# Lower bound on the subthreshold swing of a hysteresis-free linear negative-capacitance gate stack

A negative capacitance in the gate stack can reduce the gate voltage needed for one decade of drain current. The same element must leave the stack stable in the on-state, where the semiconductor capacitance is larger. Together these two facts set a lower bound on the swing, and the positive oxide capacitance drops out of it.

## Premises and conventions

All capacitances and charges are per unit area. The device is an n-channel transistor with source and body grounded and a fixed drain voltage.

1. **Series stack.** A negative-capacitance layer, a positive oxide and the semiconductor lie in series. The charge $Q$ on the gate is laterally uniform, and the semiconductor carries $-Q$. There is no charge at the interfaces between the layers.
2. **Linear layers.** The oxide has the constant capacitance $C_{ox}>0$. The polar layer has the constant capacitance $-C_F$, with $C_F>0$. Their voltages are $Q/C_{ox}$ and $-Q/C_F$.
3. **Semiconductor.** The surface potential $\psi$ is measured from the neutral body and is a function of $Q$ alone. The differential capacitance $C_s=dQ/d\psi$ is positive, and its largest value in the operating range, reached in that range, is $C_{max}$.
4. **Subthreshold current.** The drain current is $I=I_0\exp(q\psi/kT)$, where $I_0$ does not depend on $\psi$. The value of $C_s$ at the subthreshold point considered is $C_{sub}$, so $0<C_{sub}\le C_{max}$.
5. **Stability.** At fixed gate voltage, every state in the operating range is a minimum of the energy with respect to $Q$.

## Step 1: Gate voltage

Let $V_0$ be the constant voltage that collects the work-function difference and any fixed dipoles. Adding the voltages across the stack gives

$$V_G=V_0+\psi+\frac{Q}{C_{ox}}-\frac{Q}{C_F}.$$

The two layers act together as one insulator with inverse capacitance

$$\frac{1}{C_{ins}}=\frac{1}{C_{ox}}-\frac{1}{C_F}.$$

This quantity is negative when $C_F<C_{ox}$.

## Step 2: Swing

The swing is the gate voltage per decade of current:

$$S=\frac{dV_G}{d\log_{10}I}=\frac{dV_G/d\psi}{d\log_{10}I/d\psi}.$$

Premise 4 gives the denominator:

$$\frac{d\log_{10}I}{d\psi}=\frac{q}{kT\ln 10}.$$

For the numerator, differentiate the gate voltage and use $dQ/d\psi=C_{sub}$:

$$\frac{dV_G}{d\psi}=1+C_{sub}\left(\frac{1}{C_{ox}}-\frac{1}{C_F}\right).$$

The swing is therefore

$$S=\ln 10\,\frac{kT}{q}\left[1+C_{sub}\left(\frac{1}{C_{ox}}-\frac{1}{C_F}\right)\right].$$

Since $C_{sub}>0$, the swing lies below $\ln 10\,(kT/q)$ exactly when $C_F<C_{ox}$. A smaller $C_F$ lowers the swing further, so the bound must come from the smallest $C_F$ that stability permits.

## Step 3: Stability

At fixed $V_G$, the energy per unit area, including the work done by the voltage source, is

$$G(Q)=\int_0^Q\psi(Q')\,dQ'+\frac{Q^2}{2C_{ox}}-\frac{Q^2}{2C_F}-(V_G-V_0)Q.$$

Setting $dG/dQ=0$ returns the voltage equation of Step 1, so the stationary points of $G$ are the bias states of the stack. The second derivative, with $d\psi/dQ=1/C_s$, is

$$\frac{d^2G}{dQ^2}=\frac{1}{C_s}+\frac{1}{C_{ox}}-\frac{1}{C_F}.$$

A minimum requires this expression to be non-negative. The first term is smallest where $C_s=C_{max}$, so the most demanding state gives

$$\frac{1}{C_{max}}+\frac{1}{C_{ox}}-\frac{1}{C_F}\ge 0.$$

Solved for the magnitude of the negative capacitance, the condition reads

$$C_F\ge\frac{C_{ox}C_{max}}{C_{ox}+C_{max}}.$$

The right-hand side is the series capacitance of the oxide and the semiconductor at its maximum.

When the inequality is strict, $d^2G/dQ^2$ is positive throughout the operating range. The voltage equation then makes $V_G$ a strictly increasing function of $Q$. Each gate voltage in the range belongs to one charge, and the up and down sweeps follow the same curve. This is the hysteresis-free condition.

## Step 4: The bound

Rearranging the stability condition gives

$$\frac{1}{C_{ox}}-\frac{1}{C_F}\ge-\frac{1}{C_{max}}.$$

Multiply by the positive number $C_{sub}$, add 1, and insert the result into the swing:

$$\boxed{S\ge\ln 10\,\frac{kT}{q}\left(1-\frac{C_{sub}}{C_{max}}\right)}$$

The oxide capacitance has cancelled. It still determines which $C_F$ is needed, as a stack with a chosen stability margin shows. Let $0<\delta<1$ and set

$$\frac{1}{C_F}=\frac{1}{C_{ox}}+\frac{1-\delta}{C_{max}}.$$

At $C_s=C_{max}$ the second derivative of $G$ is then $\delta/C_{max}>0$, so the stack is stable. Its swing is

$$S=\ln 10\,\frac{kT}{q}\left[1-(1-\delta)\frac{C_{sub}}{C_{max}}\right].$$

As $\delta\to0$, this swing approaches the bound for any positive $C_{ox}$. The bound therefore cannot be raised under the stated premises. Equality corresponds to $\delta=0$, where $dV_G/dQ$ vanishes at $C_s=C_{max}$ and the stability margin is gone.

## Step 5: Average over several decades

A specification may concern the average swing between two subthreshold points $\psi_1<\psi_2$, with charges $Q_1$ and $Q_2$. Equal intervals of $\psi$ contain equal numbers of decades, so the average swing is the mean of $S$ over $\psi$. Integrating the bound gives

$$\bar S\ge\ln 10\,\frac{kT}{q}\left[1-\frac{Q_2-Q_1}{C_{max}(\psi_2-\psi_1)}\right].$$

The fraction $(Q_2-Q_1)/(\psi_2-\psi_1)$ is the mean semiconductor capacitance in the interval. It takes the place of $C_{sub}$.

## Step 6: Depletion capacitance of a doped channel

Take a uniformly doped p-type body with acceptor density $N_A$ and permittivity $\varepsilon_s$. Assume full depletion to a depth $W$, a neutral body below it, and no mobile charge in the depleted region's charge balance. The field falls linearly from $qN_AW/\varepsilon_s$ at the surface to zero at depth $W$. Its integral is the surface potential:

$$\psi=\frac{qN_AW^2}{2\varepsilon_s},\qquad W=\sqrt{\frac{2\varepsilon_s\psi}{qN_A}}.$$

The charge is $Q=qN_AW=\sqrt{2\varepsilon_sqN_A\psi}$, and differentiation gives

$$C_{sub}=\frac{dQ}{d\psi}=\sqrt{\frac{\varepsilon_sqN_A}{2\psi}}=\frac{\varepsilon_s}{W}.$$

At fixed $\psi$, the depletion capacitance grows as $\sqrt{N_A}$. With $C_{max}$ also fixed, heavier doping lowers the bound. Without the polar layer, the swing is $\ln 10\,(kT/q)(1+C_{sub}/C_{ox})$, and heavier doping raises it.

## Numerical illustration: heavily doped silicon channel

Consider a model transistor at 300 K with $N_A=$ 10¹⁹ cm$^{-3}$, evaluated at $\psi=$ 0.8 V. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute), and the model uses it for the doped channel. Three further parameters are assumed:

- largest semiconductor capacitance in the operating range, $C_{max}=$ 10 µF/cm²
- oxide capacitance, $C_{ox}=$ 2.5 µF/cm²
- stability margin, $\delta=$ 0.1

The depletion formulas give $W=$ 10.2 nm and $C_{sub}=$ 1.02 µF/cm². Stability requires $C_F\ge$ 2 µF/cm². The chosen margin gives $C_F=$ 2.04 µF/cm², which satisfies this condition.

| Case | Swing (mV/decade) |
|---|---:|
| Oxide without the polar layer | 83.8 |
| $\ln 10\,(kT/q)$ | 59.5 |
| Polar layer with margin $\delta$ | 54.1 |
| Lower bound | 53.5 |

In this model, the polar layer removes the penalty that the depletion capacitance adds to the oxide-only swing and takes the swing below $\ln 10\,(kT/q)$. However the oxide capacitance is changed, a stable linear stack with the same $C_{sub}$ and $C_{max}$ cannot go below 53.5 mV/decade.

Stacks with three different oxide capacitances are compared by their swing as a function of $C_F$, at 300 K with $C_{sub}=$ 1.02 µF/cm² and $C_{max}=$ 10 µF/cm² held fixed. Each curve meets the same lower bound at a different $C_F$, which is the stability limit for that oxide. The parts of the curves below the bound violate the stability condition.

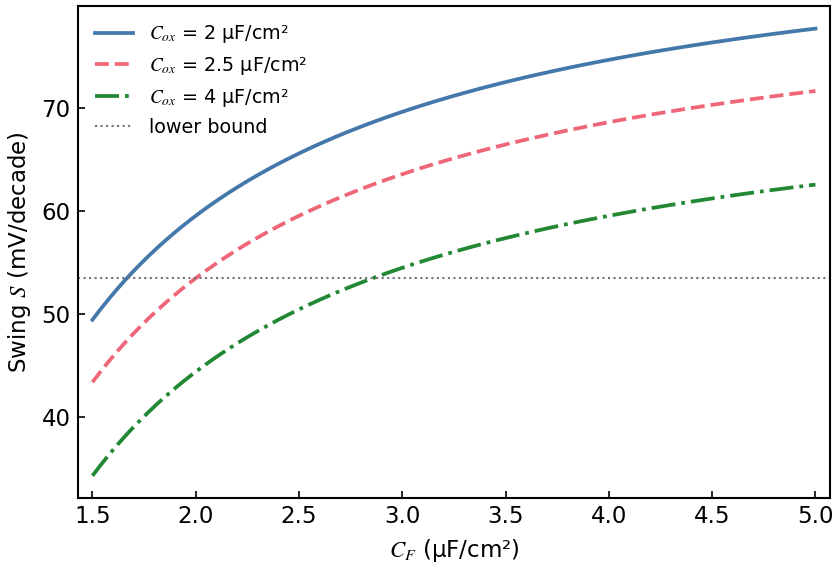

